\section*{Stress at the device surface beside a copper through-silicon via}

\subsection*{Question}

A copper via of diameter 5 $\mu$m runs down through a wafer and ends flush with the device surface. Transistors lie in that surface, 5 $\mu$m from the via's centre. The structure has cooled by 200 K from its stress-free state. My layout rule allows a radial stress of at most 75 MPa at a transistor. What are the radial and hoop stresses there?

My model is linear elastic and axisymmetric. The via is long, perfectly bonded, and has the same isotropic constants $E$ and $\nu$ as the substrate. The substrate is a half-space $z\ge 0$, with $z$ pointing into the material and $z=0$ free of load. Tension is positive. The via has radius $a$, and its thermal misfit strain is
\begin{equation}
e=(\alpha_{\rm via}-\alpha_{\rm sub})\,\Delta T ,
\label{eq:misfit}
\end{equation}
which is negative on cooling if the via has the larger expansion coefficient. I count displacements and strains from the freely contracted substrate.

For copper I use the compiled expansion coefficient 16.5 ppm/K (Kaye and Laby Online (NPL), 293 K), taken as constant over the temperature change. The other parameters are assumed: $\alpha_{\rm sub}=2.5$ ppm/K, $E=130$ GPa and $\nu=0.3$. They give $e=-0.280\,\%$.

\textbf{My attempt. Its final answer is wrong, and I cannot find the faulty line.}

\emph{Step 1.} Far below the surface the via cannot slide along the substrate, so $\varepsilon_z=0$. Inside the via let $\sigma_r=\sigma_\theta=-p$ and $\sigma_z=S$. Hooke's law with the misfit strain gives
\begin{equation}
0=e+\frac{S+2\nu p}{E}.
\label{eq:axial}
\end{equation}

\emph{Step 2.} Outside the via, the Lam\'e field that decays with $r$ is
\begin{equation}
\sigma_r=-\sigma_\theta=-p\,\frac{a^2}{r^2},\qquad \sigma_z=0,\qquad
u_r=\frac{(1+\nu)\,p}{E}\,\frac{a^2}{r}.
\label{eq:lame}
\end{equation}

\emph{Step 3.} The displacement is continuous at $r=a$, and so is the hoop strain $u_r/r$:
\begin{equation}
e-\frac{(1-\nu)p+\nu S}{E}=\frac{(1+\nu)p}{E}.
\label{eq:hoop}
\end{equation}
Eliminating $S$ between (\ref{eq:axial}) and (\ref{eq:hoop}) gives
\begin{equation}
p=\frac{E e}{2(1-\nu)} .
\label{eq:p}
\end{equation}

\emph{Step 4.} In (\ref{eq:lame}) both $\sigma_z$ and $\sigma_{rz}$ vanish. The substrate therefore already satisfies the condition of a free surface, and the same field holds at $z=0$:
\begin{equation}
\sigma_r(z=0)=-\sigma_\theta(z=0)=-\frac{Ee}{2(1-\nu)}\,\frac{a^2}{r^2}
\qquad\mbox{(wrong)}.
\label{eq:wrong}
\end{equation}

At the transistors this gives $\sigma_r=+65$ MPa and $\sigma_\theta=-65$ MPa, which passes my rule. Where does the argument fail, and what is the right stress?

\subsection*{Answer}

Steps 1 to 3 are correct for the deep part of the via. Step 4 fails. At the surface the stress outside the via is
\begin{equation}
\sigma_r=-\sigma_\theta=-E e\,\frac{a^2}{r^2}\qquad (z=0,\ r>a),
\label{eq:result}
\end{equation}
which is $2(1-\nu)$ times the deep value. Your transistors see $91$ MPa, and they break the rule.

\subsubsection*{The symptom}

You eliminated the axial stress $S$ in the via and did not return to it. Put (\ref{eq:p}) back into (\ref{eq:axial}):
\begin{equation}
S=-Ee-2\nu p=-Ee-\frac{\nu Ee}{1-\nu}=-\frac{Ee}{1-\nu}.
\label{eq:S}
\end{equation}
With your numbers $S=+520$ MPa, a tension. If the deep field continued up to $z=0$, this tension would act on the mouth of the via, where nothing is attached that could pull on it.

A force balance shows the same thing. In the deep field the substrate carries no axial stress, so each horizontal plane transmits the net force $\pi a^2 S$. The free surface transmits none. For $e\neq 0$ the deep field therefore cannot be the field at the surface.

\subsubsection*{The faulty line}

The faulty line is the inference in Step 4 from ``the substrate satisfies the condition of a free surface'' to ``the same field holds at $z=0$''. The condition applies to the whole plane $z=0$, and that plane includes the disc $r<a$. There $\sigma_z=S\neq0$. Removing this traction deforms the half-space, and the deformation extends beyond the disc to the transistors.

\subsubsection*{The mended derivation}

\emph{Step 4a: split the problem.} Keep the deep field and add a correction that cancels its traction on the surface. The shear traction of the deep field is zero everywhere, and its normal traction is zero outside the disc. The correction is therefore the field of a half-space, without any misfit, loaded on $r<a$ by $\sigma_z=-S$. This is a uniform pressure
\begin{equation}
q=S=-\frac{Ee}{1-\nu},
\label{eq:q}
\end{equation}
counted positive when it pushes into the material. On cooling $q$ is positive. Since via and substrate have equal constants, the correction problem is that of a homogeneous half-space.

\emph{Step 4b: one point force.} Boussinesq's solution for a force $P$ pushing along $+z$ at the origin of a homogeneous isotropic half-space has the displacements
\begin{equation}
u_\rho=\frac{P}{4\pi G}\left[\frac{\rho z}{R^3}-\frac{(1-2\nu)\rho}{R(R+z)}\right],\qquad
u_z=\frac{P}{4\pi G}\left[\frac{2(1-\nu)}{R}+\frac{z^2}{R^3}\right],
\label{eq:bouss}
\end{equation}
where $\rho$ is the horizontal distance from the force, $R^2=\rho^2+z^2$ and $G=E/[2(1+\nu)]$. The tractions on a horizontal plane are
\begin{equation}
\sigma_z=-\frac{3P z^3}{2\pi R^5},\qquad \sigma_{\rho z}=-\frac{3P\rho z^2}{2\pi R^5}.
\label{eq:tractions}
\end{equation}
Both vanish at $z=0$ away from the force, and the integral of $\sigma_z$ over any plane $z>0$ is $-P$. On the surface,
\begin{equation}
u_\rho(z=0)=-\frac{(1-2\nu)(1+\nu)}{2\pi E}\,\frac{P}{\rho}.
\label{eq:pointsurface}
\end{equation}
For $P>0$ and $\nu<1/2$ the surface moves towards the force.

\emph{Step 4c: sum over the disc.} Equation (\ref{eq:pointsurface}) is a vector field of strength $1/\rho$ in the plane. Its sum over the disc needs the vector
\begin{equation}
\mathbf w(\mathbf x)=\int_{r'<a}\frac{\mathbf x-\mathbf x'}{|\mathbf x-\mathbf x'|^2}\,d^2x' .
\label{eq:w}
\end{equation}
The integrand has divergence $2\pi\,\delta^2(\mathbf x-\mathbf x')$, and by symmetry $\mathbf w$ is radial. Gauss's theorem in the plane, for a circle of radius $r>a$, gives $2\pi r\,w_r=2\pi\cdot\pi a^2$, so
\begin{equation}
w_r=\frac{\pi a^2}{r}\qquad(r>a).
\label{eq:gauss}
\end{equation}
Outside the disc the pressure acts on the horizontal surface displacement as if its whole force stood at the centre. With $P\to q\,d^2x'$,
\begin{equation}
u_r^{\rm corr}=-\frac{(1-2\nu)(1+\nu)\,q}{2E}\,\frac{a^2}{r}
=\frac{(1-2\nu)(1+\nu)\,e}{2(1-\nu)}\,\frac{a^2}{r}.
\label{eq:ucorr}
\end{equation}

\emph{Step 4d: add the deep displacement.} From (\ref{eq:lame}) and (\ref{eq:p}), the deep part is $(1+\nu)e\,a^2/[2(1-\nu)r]$. The sum is
\begin{equation}
u_r=\frac{(1+\nu)e}{2(1-\nu)}\,\bigl[1+(1-2\nu)\bigr]\frac{a^2}{r}
=(1+\nu)\,e\,\frac{a^2}{r}.
\label{eq:utotal}
\end{equation}

\emph{Step 4e: turn strain into stress.} The surface strains are $\varepsilon_r=du_r/dr=-(1+\nu)e\,a^2/r^2$ and $\varepsilon_\theta=u_r/r=-\varepsilon_r$. Since $\sigma_z=0$ there, Hooke's law takes its plane-stress form:
\begin{equation}
\sigma_r=\frac{E}{1-\nu^2}\,(\varepsilon_r+\nu\varepsilon_\theta)
=\frac{E}{1+\nu}\,\varepsilon_r=-Ee\,\frac{a^2}{r^2},
\label{eq:final}
\end{equation}
and $\sigma_\theta=-\sigma_r$ in the same way. This is (\ref{eq:result}).

The corrected field is in equilibrium, keeps the bond at the via wall and leaves all of $z=0$ free of traction. The displacements of the correction fall off as $1/R$ far from the mouth, so the deep field is recovered at large depth.

\subsubsection*{Why the two parts add}

On cooling the deep via pulls the substrate inwards. It is also stretched along its axis, because the substrate keeps it from shortening. At the free end this tension is released, which amounts to pushing on the mouth with the pressure $q$. By (\ref{eq:pointsurface}) such a push draws the surrounding surface inwards as well. Both displacements point towards the via, and the surface stress grows by the factor
\begin{equation}
\frac{\sigma_r^{\rm surface}}{\sigma_r^{\rm deep}}=1+(1-2\nu)=2(1-\nu).
\label{eq:ratio}
\end{equation}
The factor exceeds 1 for every $\nu<1/2$. At $\nu=1/2$ the surface displacement (\ref{eq:pointsurface}) vanishes, and the surface and deep values coincide.

\subsubsection*{A check that does not use the deep field}

Betti's reciprocal theorem gives the surface displacement directly. Take a via of finite length $L$ and let $L\to\infty$ at the end. State A is the half-space with the misfit strain $e$ in the via and no load. State B is the same half-space without misfit, with a unit force along $x$ at the surface point $\mathbf x$. State A has no load, so its stress does no work on the strains of state B. By the symmetry of the elastic constants,
\begin{equation}
0=\int \sigma^B_{ij}\,(\varepsilon^A_{ij}-\varepsilon^*_{ij})\,dV ,
\label{eq:betti}
\end{equation}
where $\varepsilon^*_{ij}=e\,\delta_{ij}$ in the via and zero elsewhere. The first term is the work of the unit force on the displacements of state A, which is $u_x^A(\mathbf x)$. Hence
\begin{equation}
u_x^A(\mathbf x)=e\int_{\rm via}\sigma^B_{kk}\,dV'.
\label{eq:maysel}
\end{equation}
Cerruti's solution for the tangential force has the trace
\begin{equation}
\sigma^B_{kk}=\frac{1+\nu}{\pi}\,\frac{x-x'}{(s^2+z'^2)^{3/2}},
\label{eq:cerruti}
\end{equation}
with $s$ the horizontal distance between $\mathbf x$ and the point $\mathbf x'$ in the via. The integral over depth is
\begin{equation}
\int_0^L\frac{dz'}{(s^2+z'^2)^{3/2}}=\frac{L}{s^2\sqrt{s^2+L^2}}\;\longrightarrow\;\frac{1}{s^2}\qquad(L\to\infty).
\label{eq:depth}
\end{equation}
What remains is the planar integral (\ref{eq:w}), so $u_r=(1+\nu)e\,w_r/\pi=(1+\nu)e\,a^2/r$. This agrees with (\ref{eq:utotal}).

\subsubsection*{The size of the error in your layout}

Here $a=2.50$ $\mu$m and $r=5$ $\mu$m, so $a^2/r^2=1/4$. The assumed $\nu$ makes the factor $2(1-\nu)=1.40$. The last row of the table is the distance at which $|\sigma_r|$ falls to your limit $\sigma_{\rm lim}$. It follows from (\ref{eq:result}) as $r_{\rm lim}=a\sqrt{E|e|/\sigma_{\rm lim}}$, and from (\ref{eq:wrong}) with $E$ replaced by $E/[2(1-\nu)]$.

\begin{center}
\begin{tabular}{lcc}
 & deep field (wrong here) & free surface \\
\hline
$\sigma_r$ at the transistors (MPa) & $+65$ & $+91$ \\
$\sigma_\theta$ at the transistors (MPa) & $-65$ & $-91$ \\
$r_{\rm lim}$ ($\mu$m) & 4.65 & 5.51 \\
\end{tabular}
\end{center}

The attempt misses 26 MPa in each component. Relative to the correct surface stress, the shortfall is
\begin{equation}
\frac{\sigma_r^{\rm surface}-\sigma_r^{\rm deep}}{\sigma_r^{\rm surface}}
=\frac{1-2\nu}{2(1-\nu)},
\label{eq:error}
\end{equation}
or 28.6 \% for the assumed $\nu$. This fraction depends neither on the distance nor on the temperature change.

The radial stress $\sigma_r$ is plotted against the distance $r$ from the via's centre for the free surface and for the deep field, with $a=2.50$ $\mu$m, $E=130$ GPa, $\nu=0.3$ and $e=-0.280\,\%$ held fixed. At the transistors' position the layout limit lies between the two curves.

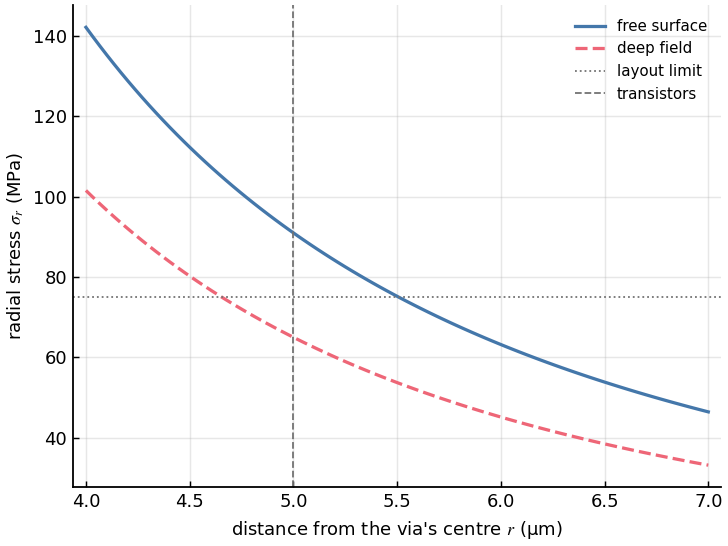

The error reverses the verdict of your rule. The deep field puts the limiting distance inside the transistors' position, and the surface field puts it outside. In this model the transistors have to move outwards by at least 0.508 $\mu$m to meet the limit of 75 MPa.